\subsection*{Problem 1: Coverage along a ramp}

\textbf{Lecturer.} A hydrogen-terminated wafer is heated towards the temperature at which epitaxy starts. Let $\theta$ be the fraction of surface sites that carry hydrogen, with $\theta=\theta_0$ at time $t=0$. We adopt four premises. Desorption is first order in $\theta$. No hydrogen returns from the gas. The rate constant $k$ has the Arrhenius form, with a prefactor $\nu$ and a desorption energy $E>0$ that depend on neither coverage nor temperature. The surface has one absolute temperature $T$, which rises from $T_0$ at a constant rate $b>0$. Thus
\begin{equation}\label{eq:model}
\frac{d\theta}{dt}=-k\theta,\qquad k=\nu e^{-E/k_BT},\qquad T=T_0+bt,
\end{equation}
where $k_B$ is Boltzmann's constant and $E$ is counted per desorption event. Find $\theta$ as a function of $T$.

\paragraph{Solution.}
\textbf{Student.} Hydrogen leaves as H$_2$, which takes two atoms. Why should the rate go as $\theta$ and not as $\theta^2$?

\textbf{Lecturer.} In this model the atoms already sit in pairs, and each pair leaves independently with probability $k\,dt$ in a time $dt$. For $n$ pairs on $M$ sites we have $dn/dt=-kn$ and $\theta=2n/M$. The factor $2/M$ cancels and leaves the first-order law.

\textbf{Student.} Then I put $dt=dT/b$, so that $d\ln\theta=-(k/b)\,dT$, and integrate from the start of the ramp:
\begin{equation}\label{eq:phi}
\theta=\theta_0e^{-\Phi},\qquad
\Phi(T)=\frac{\nu}{b}\int_{T_0}^{T}e^{-E/k_BT'}\,dT'.
\end{equation}
But $\Phi$ is finite at every temperature, so the coverage never reaches zero. How can there be a temperature at which the passivation is lost?

\textbf{Lecturer.} We define it by a threshold. The integrand is positive and increasing, so $\Phi$ grows steadily from zero without bound. The ratio $\theta/\theta_0$ therefore passes each value between one and zero once. To locate that crossing we need the integral in a form that can be inverted.

\subsection*{Problem 2: The integral at large $E/k_BT$}

\textbf{Lecturer.} Set $x=E/k_BT$ and $x_0=E/k_BT_0$, so that $x<x_0$ once the ramp is under way. Find the leading form of $\Phi$ for large $x$, and bound the error that it makes in the coverage.

\paragraph{Solution.}
\textbf{Student.} With $u=E/k_BT'$ I have $dT'=-(E/k_B)\,du/u^2$, and hence
\begin{equation}\label{eq:p}
\Phi=\frac{\nu E}{k_Bb}\,[p(x)-p(x_0)],\qquad
p(x)=\int_x^\infty\frac{e^{-u}}{u^2}\,du.
\end{equation}
That merely trades one integral for another.

\textbf{Lecturer.} Shift the variable by $u=x+s$, and the steep dependence on $x$ comes out in front:
\begin{equation}\label{eq:g}
p(x)=\frac{e^{-x}}{x^2}\,g(x),\qquad
g(x)=\int_0^\infty\frac{e^{-s}}{(1+s/x)^2}\,ds.
\end{equation}
With $r=p(x_0)/p(x)$ we then have, still without approximation,
\begin{equation}\label{eq:factor}
\Phi=\Phi_a\,g(x)\,(1-r),\qquad
\Phi_a=\frac{\nu E}{k_Bb}\frac{e^{-x}}{x^2}
=\frac{\nu k_BT^2}{bE}\,e^{-E/k_BT}.
\end{equation}

\textbf{Student.} To get $g\approx1$ you would expand in $s/x$. That series diverges for $s>x$, and the integral runs to infinity.

\textbf{Lecturer.} We use an identity with a remainder in place of the series. For $z>0$,
\begin{equation}
\frac{1}{(1+z)^2}=1-2z+\frac{z^2(3+2z)}{(1+z)^2}.
\end{equation}
The last term lies between $0$ and $3z^2$, because $3+2z<3(1+z)^2$. Put $z=s/x$ and integrate against $e^{-s}$. The integrals of $1$, $s$ and $s^2$ with this weight are $1$, $1$ and $2$, so
\begin{equation}\label{eq:gbound}
1-\frac{2}{x}<g(x)<1-\frac{2}{x}+\frac{6}{x^2}.
\end{equation}
Also $g<1$, since the denominator in \eqref{eq:g} exceeds one.

\textbf{Student.} Large $x$ still cannot be enough. At $T=T_0$ the true $\Phi$ vanishes, and $\Phi_a$ does not.

\textbf{Lecturer.} The factor $1-r$ supplies a second condition. Write $d=x_0-x$ and shift the variable in $p(x_0)$ by $d$:
\begin{equation}
p(x_0)=e^{-d}\int_x^\infty\frac{e^{-u}}{(u+d)^2}\,du<e^{-d}p(x).
\end{equation}
Thus $0<r<e^{-d}$. Since $g(1-r)>g-r$, the two bounds combine to
\begin{equation}\label{eq:eps}
1-\varepsilon<\frac{\Phi}{\Phi_a}<1,\qquad
\varepsilon=\frac{2}{x}+e^{-(x_0-x)}.
\end{equation}
For $x\gg1$ and $x_0-x\gg1$ the number $\varepsilon$ is small, and the coverage is
\begin{equation}\label{eq:cover}
\theta\approx\theta_a=\theta_0\exp\left[-\frac{\nu k_BT^2}{bE}\exp\left(-\frac{E}{k_BT}\right)\right].
\end{equation}

\textbf{Student.} A small relative error in an exponent can be a large factor in the result. The ratio $\theta/\theta_a=e^{\Phi_a-\Phi}$ need not be near one.

\textbf{Lecturer.} The ratio need not be, but the difference is small. We have $e^{-\Phi}-e^{-\Phi_a}<(\Phi_a-\Phi)e^{-\Phi}$, and for $\varepsilon<1$ the bound \eqref{eq:eps} gives $\Phi_a-\Phi<\varepsilon\Phi/(1-\varepsilon)$. The largest value of $\Phi e^{-\Phi}$ is $1/e$, so
\begin{equation}\label{eq:abs}
0<\frac{\theta-\theta_a}{\theta_0}<\frac{\varepsilon}{e\,(1-\varepsilon)}.
\end{equation}

\textbf{Student.} The duration of the ramp has dropped out of \eqref{eq:cover}. Which time multiplies the rate constant now?

\textbf{Lecturer.} Write $\Phi_a=k(T)\,\tau$ with $\tau=k_BT^2/(bE)$. From \eqref{eq:model}, $d\ln k/dt=1/\tau$, so $\tau$ is the time scale on which the rate constant grows. Within the error \eqref{eq:eps}, the whole ramp removes as much hydrogen as a hold of length $\tau$ at the temperature just reached.

\subsection*{Problem 3: The loss temperature}

\textbf{Lecturer.} Call the passivation lost when $\theta/\theta_0$ has fallen to a chosen fraction $f$, and put $L=\ln(1/f)$. Find the temperature $T_L$ at which \eqref{eq:cover} reaches this threshold. Compare it with the temperature $T_*$ at which the full integral \eqref{eq:phi} does so.

\paragraph{Solution.}
\textbf{Student.} The condition is $\Phi_a=L$. With $x_L=E/k_BT_L$ it reads
\begin{equation}\label{eq:cond}
x_L^2e^{x_L}=A,\qquad\text{or}\qquad x_L+2\ln x_L=\ln A,\qquad
A=\frac{\nu E}{k_BbL}.
\end{equation}
The left side increases with $x_L$, so there is one positive root. But the unknown stands both in a power and in an exponent.

\textbf{Lecturer.} Take the square root and halve it, which gives $(x_L/2)\,e^{x_L/2}=\sqrt{A}/2$. The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$, and for $z>0$ we take its positive real value. Then $x_L=2W(\sqrt{A}/2)$, and
\begin{equation}\label{eq:TL}
T_L=\frac{E}{2k_B\,W\!\left(\frac12\sqrt{\dfrac{\nu E}{k_BbL}}\right)}.
\end{equation}

\textbf{Student.} That depends on a threshold which I am free to choose. Does any choice have a meaning of its own?

\textbf{Lecturer.} The choice $f=1/e$ does. Differentiate the desorption rate $k\theta$ along the ramp, using \eqref{eq:model}:
\begin{equation}
\frac{d(k\theta)}{dT}=k\theta\left(\frac{E}{k_BT^2}-\frac{k}{b}\right)
=k\theta\,\frac{E}{k_BT^2}\,(1-\Phi_a).
\end{equation}
No approximation of the integral enters here. Since $\Phi_a$ increases with $T$, the rate has its maximum at $\Phi_a=1$, provided that the ramp starts with $\Phi_a<1$. For $L=1$, therefore, $T_L$ is the temperature at which hydrogen leaves fastest. Any other threshold enters through the product $bL$ and acts like a change of ramp rate.

\textbf{Student.} The exponent is in error by about $2/x$. I would expect the same relative error in the temperature.

\textbf{Lecturer.} It is smaller, because $\Phi_a$ is steep. First, $\Phi<\Phi_a$ implies $T_*>T_L$. Next, put $x_*=E/k_BT_*$ and take the logarithm of $\Phi(T_*)=\Phi_a(T_L)$ with the help of \eqref{eq:factor}:
\begin{equation}
x_L-x_*+2\ln\frac{x_L}{x_*}=-\ln\bigl[g(x_*)(1-r)\bigr],
\end{equation}
where $r$ is taken at $T_*$. For $x_*\gg1$ and $r\ll1/x_*$, the right side is $2/x_*$ to leading order by \eqref{eq:gbound}, and the left side is $x_L-x_*$ to leading order. Hence
\begin{equation}\label{eq:shift}
\frac{T_*-T_L}{T_L}=\frac{x_L-x_*}{x_*}\approx\frac{2}{x_L^2}.
\end{equation}

\subsection*{Problem 4: Dependence on the ramp rate}

\textbf{Lecturer.} Find how $T_L$ responds to small changes of $b$, $L$, $\nu$ and $E$. Then bound its rise when the ramp rate goes from $b_1$ to a larger value $b_2$ with everything else fixed.

\paragraph{Solution.}
\textbf{Student.} Differentiating \eqref{eq:cond} gives $(x_L+2)\,d\ln x_L=d\ln A$. Together with $d\ln T_L=d\ln E-d\ln x_L$ this yields
\begin{equation}\label{eq:sens}
d\ln T_L=\frac{(x_L+1)\,d\ln E+d\ln b+d\ln L-d\ln\nu}{x_L+2}.
\end{equation}
For a change of ramp rate alone,
\begin{equation}\label{eq:slope}
\frac{dT_L}{d\ln b}=\frac{T_L}{x_L+2}=\frac{k_BT_L^2}{E+2k_BT_L}.
\end{equation}
A logarithmic law would need a constant slope, and this slope grows with $T_L$. In what sense is the rise logarithmic?

\textbf{Lecturer.} In the sense of two bounds. Let $\Lambda=\ln(b_2/b_1)$, and let $T_1$, $T_2$ be the loss temperatures, with $x_1$, $x_2$ the corresponding roots. Because the slope grows, its starting value gives the lower bound $T_2-T_1>T_1\Lambda/(x_1+2)$. For the upper bound, subtract the two conditions \eqref{eq:cond}:
\begin{equation}
x_1-x_2=\Lambda-2\ln\frac{T_2}{T_1}<\Lambda.
\end{equation}
Since $T_2/T_1=x_1/x_2$, it follows for $\Lambda<x_1$ that
\begin{equation}\label{eq:log}
\frac{\Lambda}{x_1+2}<\frac{T_2-T_1}{T_1}<\frac{\Lambda}{x_1-\Lambda}.
\end{equation}
When $x_1\gg1$ and $\Lambda\ll x_1$, both bounds reduce to $\Lambda/x_1$ at leading order, so that
\begin{equation}\label{eq:loglaw}
T_2-T_1\approx\frac{k_BT_1^2}{E}\,\ln\frac{b_2}{b_1}.
\end{equation}

\textbf{Student.} Yet a ramp ten times faster leaves a tenth of the time in every temperature interval. Why does that buy so little?

\textbf{Lecturer.} It does divide $\Phi$ by ten at each temperature. But $d\ln\Phi_a/d\ln T=x+2$, so a relative temperature rise of about $(\ln10)/(x+2)$ restores the factor of ten. The time spent in each temperature interval is proportional to $1/b$, while the rate constant is exponential in $-1/T$.

\subsection*{Problem 5: A reduced desorption energy}

\textbf{Lecturer.} A reference surface has desorption energy $E_R$ and loss temperature $T_R$. A second surface has $E<E_R$, with the same $\nu$, $b$ and $f$. Bound its loss temperature $T_L$, and find the ramp rate $b'$ that would bring $T_L$ back up to $T_R$.

\paragraph{Solution.}
\textbf{Student.} The energy appears in the Boltzmann factor as $E/T$, so I would simply scale the temperature: $T_L/T_R=E/E_R$.

\textbf{Lecturer.} That is the lower bound, because $E$ also appears in $A$. With $x_R=E_R/k_BT_R$ we have $T_L/T_R=(E/E_R)(x_R/x_L)$, and the smaller energy has the smaller $A$, so $x_L<x_R$. Integrate $d\ln x=d\ln A/(x+2)$ between the two surfaces. Along the way $x$ is at least $x_L$, so $\ln(x_R/x_L)<\ln(E_R/E)/(x_L+2)$. Therefore
\begin{equation}\label{eq:energy}
\frac{E}{E_R}<\frac{T_L}{T_R}<\left(\frac{E}{E_R}\right)^{(x_L+1)/(x_L+2)}.
\end{equation}
For large $x_L$ the exponent approaches one, and your proportionality is the leading result.

\textbf{Student.} Then I compensate by ramping faster. If the energy is lower by a modest fraction, a modest increase of $b$ should do.

\textbf{Lecturer.} In \eqref{eq:sens} a relative change of $E$ weighs $x_L+1$ times as much as a relative change of $b$. For the finite change, demand that both surfaces have $\Phi_a=L$ at the same temperature $T_R$, the second one with rate $b'$. The common factor $\nu k_BT_R^2$ cancels and leaves
\begin{equation}\label{eq:comp}
\frac{b'}{b}=\frac{E_R}{E}\exp\left(\frac{E_R-E}{k_BT_R}\right).
\end{equation}
The required rate is exponential in the energy reduction measured in units of $k_BT_R$.

\subsection*{Problem 6: A silicon--germanium starting surface}

\textbf{Lecturer.} Take a model Si$_{0.7}$Ge$_{0.3}$ surface, with germanium fraction $y=0.3$. Assume that it obeys \eqref{eq:model} with a single effective energy
\begin{equation}
E=E_R-y\Delta.
\end{equation}
The assumed parameters are $E_R=2.5$~eV for the germanium-free reference, $\Delta=1.0$~eV, and $\nu=10^{15}$~s$^{-1}$ for both surfaces. The ramp starts at $T_0=300$~K and runs at $b=10$~K/s. Find the loss temperatures for $f=1/e$, check the approximation, and repeat at $1$ and $100$~K/s. Then find how far each surface can be heated at the original rate while keeping a fraction $0.9$ of its hydrogen, and which ramp rate would make up for the germanium.

\paragraph{Solution.}
\textbf{Student.} An alloy has two kinds of atom, and you give it one energy. What do the answers then describe?

\textbf{Lecturer.} They describe the model surface, on which every hydrogen pair has the same escape rate by premise and germanium acts through the value of $E$. That value is $E=2.20$~eV. With $L=1$ we get $A=2.55 \times 10^{18}$ and $x_L=35.3$, and \eqref{eq:TL} gives
\begin{equation}
T_L=724.1\ \mathrm{K},\qquad T_R=820.0\ \mathrm{K}.
\end{equation}
The alloy loses its passivation $95.9$~K earlier on the ramp. The ratio $T_L/T_R=0.8830$ lies just above the lower bound $E/E_R=0.8800$ of \eqref{eq:energy}.

\textbf{Student.} We used two conditions to get there, and we have checked neither.

\textbf{Lecturer.} At $T_L$ the two terms of $\varepsilon$ are $2/x_L=0.0567$ and $e^{-(x_0-x_L)}=2.3 \times 10^{-22}$, so the starting temperature contributes negligibly. By \eqref{eq:abs} the error in $\theta/\theta_0$ is below $0.0221$. Numerical integration of \eqref{eq:phi} gives $\theta/\theta_0=0.388$ in place of $1/e=0.368$, a difference of $0.0198$. The full integral reaches the threshold $1.05$~K above $T_L$, and the leading-order estimate \eqref{eq:shift} is $1.16$~K. For the three ramp rates the results are these.

\begin{center}
\begin{tabular}{cccc}
\hline
$b$ (K/s) & reference $T_R$ (K) & alloy $T_L$ (K) & alloy $T_*$ (K)\\
\hline
$1$ & $772.4$ & $681.9$ & $682.8$\\
$10$ & $820.0$ & $724.1$ & $725.1$\\
$100$ & $873.7$ & $771.7$ & $773.0$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The alloy gains $42.2$~K from the first factor of ten and $47.6$~K from the second. Those steps are unequal.

\textbf{Lecturer.} The second is larger, as the growing slope \eqref{eq:slope} requires. The bounds \eqref{eq:log} place it between $44.7$ and $50.6$~K, and the logarithmic law \eqref{eq:loglaw} gives $47.3$~K. The shift caused by the germanium is about twice this step.

\textbf{Student.} At $T_L$ most of the hydrogen has already gone. If I want a surface that is still passivated, I need the stricter threshold.

\textbf{Lecturer.} For $f=0.9$ we have $L=0.105$. At $10$~K/s, \eqref{eq:TL} then gives $683$~K for the alloy and $773$~K for the reference. If you heat the alloy to the limit found for the reference, \eqref{eq:cover} leaves $\theta_a/\theta_0=2.1 \times 10^{-5}$, and the full integral leaves $\theta/\theta_0=3.7 \times 10^{-5}$. By either value, a ramp that preserves most of the hydrogen on the reference strips nearly all of it from the alloy.

\textbf{Student.} And if I insist on reaching the loss temperature of the reference by speed?

\textbf{Lecturer.} For $f=1/e$, \eqref{eq:comp} demands $b'/b=79.3$, that is, $b'=793$~K/s. Since $\nu$ and $b$ enter as $\nu/b$, a prefactor smaller by the same factor would also cancel the shift, so the comparison rests on the assumed common prefactor. With that premise, the model Si$_{0.7}$Ge$_{0.3}$ surface loses its hydrogen passivation at $724$~K on a ramp of $10$~K/s. This is $96$~K below the reference, and a ramp ten times faster recovers $48$~K of that difference.

The remaining fraction $\theta/\theta_0$ from \eqref{eq:cover} is plotted against temperature for the alloy ($E=2.20$~eV) and the reference ($E_R=2.5$~eV) at $10$~K/s, where the curves cross the threshold $1/e$ at $T_L$ and $T_R$. The full integral \eqref{eq:phi}, drawn for the alloy at this rate, lies only slightly above the approximation. At $100$~K/s the curve of the alloy moves about halfway towards that of the reference.

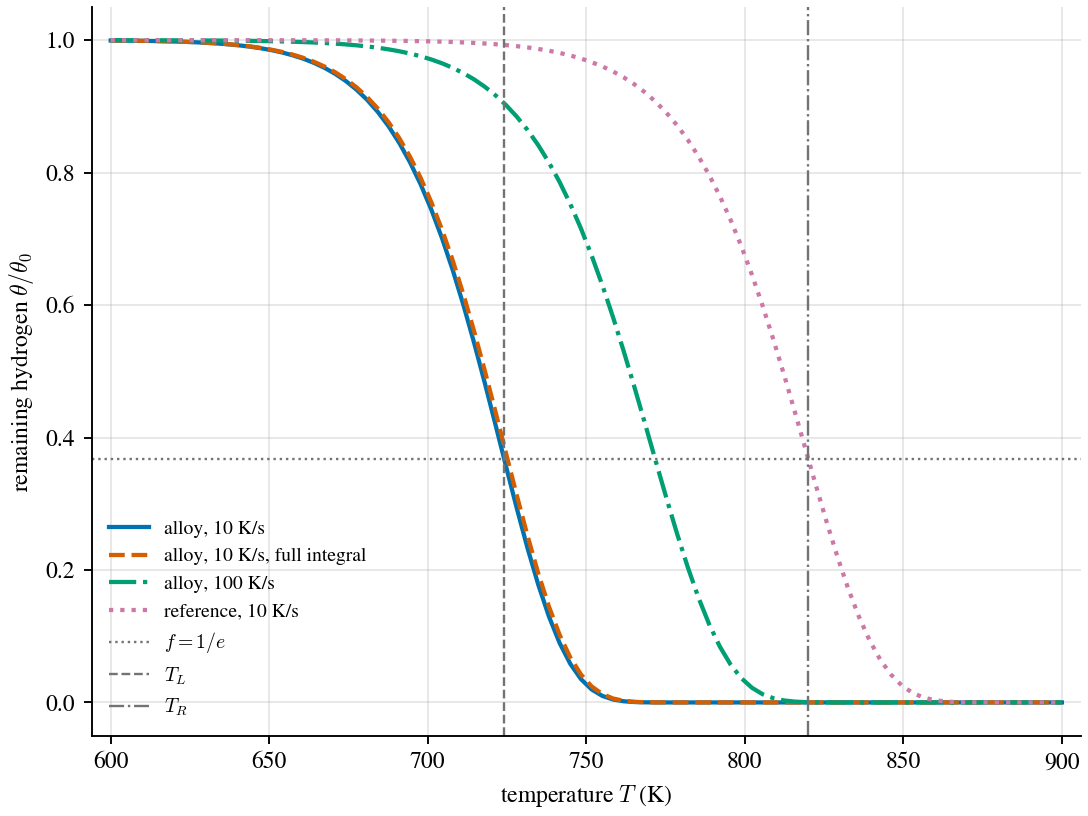

